## Viscosity and reaction speed from the thinning of gate-all-around wires

**Problem.** Model wires with core radius $a$ and outer oxide radius $b$ are oxidised at 875 °C. The data, made for this exercise and rounded, give the inward speed $v=-da/dt$ of the core surface at the listed radii. Each speed has an independent relative standard error $\varepsilon$ of 3 %; the radii are taken as free of error.

| Wire | $a$ (nm) | $b$ (nm) | $v$ (nm/s) |
|---|---|---|---|
| 1 | 40 | 50 | 0.00521 |
| 2 | 10 | 20 | 0.00198 |
| 3 | 5 | 16 | 0.00113 |

Infer the stress-free speed $v_0$ and the oxide viscosity $\eta$ from wires 1 and 2, and test them on wire 3. Assumed parameters are the oxide-to-core volume ratio $\beta=$ 2.25 and the activation volume $V_k=$ 0.0125 nm³.

**Model.** The oxide is an incompressible Newtonian fluid with a traction-free outer surface and no axial flow. The reaction limits growth, and $v_0$ is the same for all wires. Let $d=2$ for a wire and $d=3$ for a sphere. New oxide pushes the old outward at speed $(\beta-1)v$ at $r=a$, so

$$u(r)=(\beta-1)v\,(a/r)^{d-1}.$$

With tension positive, force balance reads

$$\frac{d\sigma_{rr}}{dr}=-\frac{2(d-1)\eta}{r}\left(\frac{du}{dr}-\frac ur\right).$$

Integration from $a$ to $b$ with $\sigma_{rr}(b)=0$ gives

$$|\sigma_{rr}(a)|=\eta(\beta-1)\,g\,v,\qquad g=\frac{m}{a}\left[1-\left(\frac ab\right)^n\right],$$

where $(m,n)=(2,2)$ for wires and $(4,3)$ for spheres. The rate law $v=v_0\exp(-|\sigma_{rr}(a)|V_k/k_BT)$ becomes

$$v=v_0e^{-\alpha v},\qquad \alpha=\tau g,\qquad \tau=\frac{\eta(\beta-1)V_k}{k_BT}.$$

Hence $w\equiv\alpha v$ obeys $we^w=\alpha v_0$, and $v=W(\alpha v_0)/\alpha$, with $W$ the principal Lambert function.

**Inference.** Subtracting $\ln v_i=\ln v_0-\tau g_iv_i$ for the two wires gives

$$\tau=\frac{\ln(v_1/v_2)}{g_2v_2-g_1v_1},\qquad v_0=v_1e^{\tau g_1v_1}.$$

The results are $\tau=$ 4760 s, $v_0=$ 0.00814 nm/s and $\eta=$ 4.83 × 10¹² Pa s. The data fix the product $\eta(\beta-1)V_k$, so the inferred $\eta$ varies as $1/V_k$.

**Errors.** Let $\delta_i=d\ln v_i$. Differentiating the logarithmic rate law gives $(1+w_i)\delta_i=d\ln v_0-w_i\,d\ln\tau$, whence

$$d\ln\eta=\frac{(1+w_1)\delta_1-(1+w_2)\delta_2}{w_2-w_1},$$

$$d\ln v_0=\frac{w_2(1+w_1)\delta_1-w_1(1+w_2)\delta_2}{w_2-w_1}.$$

Here $w_1=$ 0.446 and $w_2=$ 1.41. Adding independent contributions in quadrature, to first order, gives standard errors of 8.7 % in $\eta$ and 7.2 % in $v_0$. These two errors are correlated, so we express the prediction through the independent $\delta_1$ and $\delta_2$:

$$\delta_3=\frac{(w_2-w_3)(1+w_1)\delta_1+(w_3-w_1)(1+w_2)\delta_2}{(w_2-w_1)(1+w_3)}.$$

**Test.** For wire 3 the model predicts $w_3=$ 1.96 and $v_3=$ 0.00114 nm/s, with a standard error of 3.9 %. The measured speed agrees within the combined standard error. A sphere with the same radii, $v_0$ and $\tau$ would shrink at 6.75 × 10⁻⁴ nm/s.

The speed falls steeply from $v_0$ at small $g$ and ever more slowly at larger $g$. The curve is the model speed against the geometric factor $g$, with $v_0=$ 0.00814 nm/s and $\tau=$ 4760 s held fixed. Wires 1 and 2 determine the curve, and wire 3, which was not used in the inference, lies close to it.

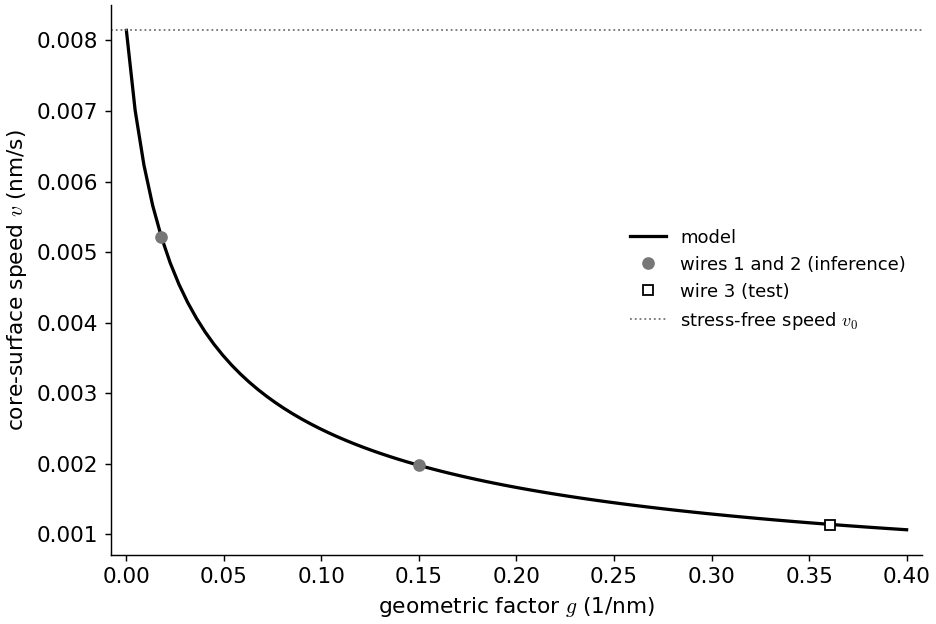

**Self-limitation.** At fixed geometry,

$$d\ln v=\frac{d\ln v_0-w\,d\ln\eta}{1+w}.$$

For $w>1$, as in wire 3, a small relative change in viscosity therefore alters the speed more, to first order, than an equal relative change in $v_0$. Since $w+\ln w=\ln(\alpha v_0)$, the ratio $w/\ln(\alpha v_0)$ tends to 1 as $\alpha v_0\to\infty$, and

$$v\sim\frac{\ln(\alpha v_0)}{\alpha}.$$

In this limit $v_0$ enters through a logarithm, while the viscosity also enters through the prefactor $1/\alpha$.